# When is a barrier thick enough?

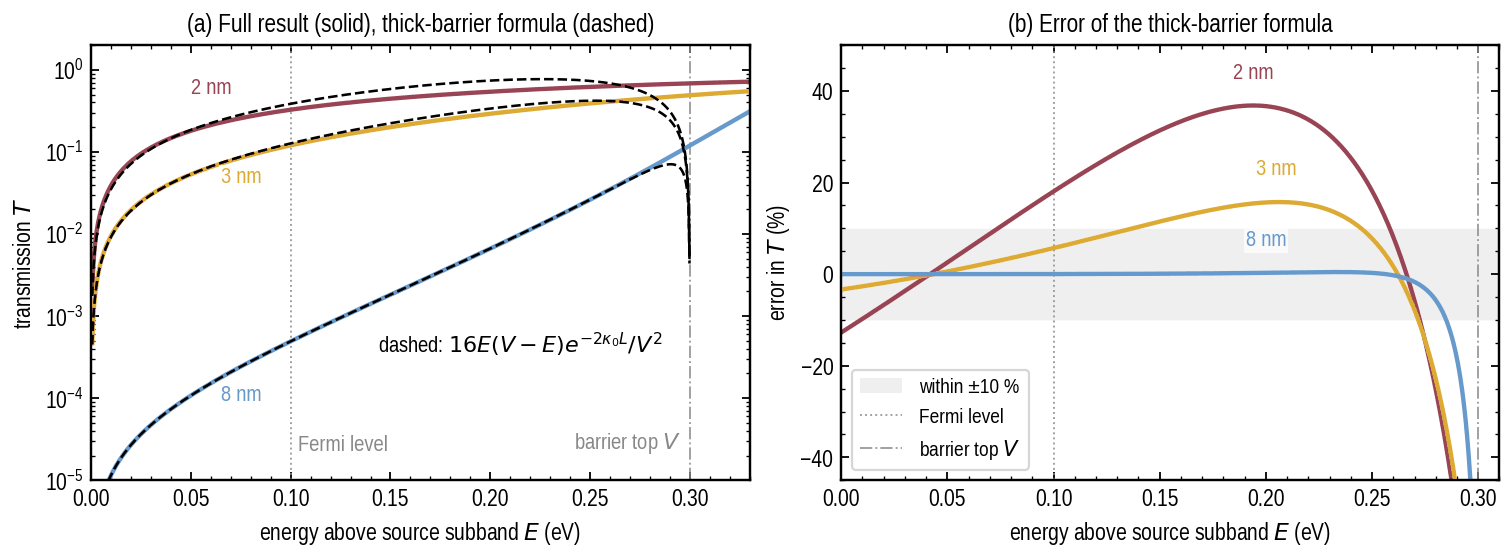

An electron in an InGaAs wire meets a sharp rectangular barrier of height $V=0.30$ eV and length $L$. Its effective mass is taken as constant, 0.059 electron masses. Solid curves in (a) show the exact transmission of this model; dashed curves show the thick-barrier formula. Panel (b) gives the formula's relative error.

Inside the barrier the wave decays at the rate

$$\kappa_0=1.24\ \mathrm{nm^{-1}}\sqrt{\frac{V-E}{1\ \mathrm{eV}}},$$

where $E$ is the energy above the source subband.

**You want one rule that tells you when to use the formula below the barrier top. Which rule keeps the error within ±10 % for all three barriers, wherever it permits the formula?**

- **A.** Use it when $E$ is below 0.04 eV.
- **B.** Use it when $\kappa_0L$ is at least 1.6.
- **C.** Use it when the transmission is below 0.1.
- **D.** Use it when $E$ is at least 0.05 eV below the barrier top.

## Answer: B

Write $q=e^{-2\kappa_0L}$. Dividing the formula by the exact transmission gives the relative error

$$q\left[\frac{16E(V-E)}{V^2}-2+q\right].$$

The first term in the bracket comes from dropping the 1 in the exact expression for $1/T$, which makes the formula too large. The other two come from replacing $4\sinh^2\kappa_0L$ by $e^{2\kappa_0L}$, which makes it too small.

The first term lies between 0 and 4, so the bracket always lies between $-2$ and $2+q$. At $\kappa_0L=1.6$, $q=0.041$, and the error cannot exceed $0.041\times2.041$, or about 8 %. A larger $\kappa_0L$ lowers this bound.

Solving $\kappa_0L=1.6$ for the energy gives the permitted range:

| Barrier | Formula permitted |
|---|---|
| 8 nm | from the subband edge to about 0.27 eV |
| 3 nm | from the subband edge to about 0.115 eV |
| 2 nm | nowhere: $\kappa_0L$ is at most 1.36 |

To see how much margin the rule leaves, find where the yellow curve in (b) first leaves the grey band and put that energy into $\kappa_0L$. You should get about 1.5, only just below the threshold.

## Why the others fail

**A. Low energy.** Follow the dark red curve to the left edge of (b): it starts below the grey band. The electron is then deepest below the barrier top, but 2 nm is still too short for $q$ to be negligible. The good agreement near 0.04 eV has another origin. All three curves pass through zero there because the two opposite errors nearly cancel. For small $q$ this happens when $16E(V-E)/V^2=2$, a condition that does not contain $L$.

**C. Small transmission.** Look at the 8 nm barrier at 0.29 eV. In (a) its solid curve is still below 0.1, yet in (b) the blue curve has already dropped out of the band. Transmission also depends on how well the waves match at the barrier faces, so a small value does not guarantee a small $q$. Close to the top, $\kappa_0$ tends to zero and even a long barrier stops being thick in the sense that the formula needs.

**D. Distance from the top.** This rule would permit the formula at the peak of the dark red curve, where the error is several times the allowed 10 %. The yellow peak lies outside the band too. An energy margin alone cannot decide the matter, because the decay depends on the product of $\kappa_0$ and $L$.

The yellow curve does re-enter the band at higher energy, on its way down through zero. Rule B leaves out that short stretch: the error is small there because two contributions offset each other, while $q$ itself has grown.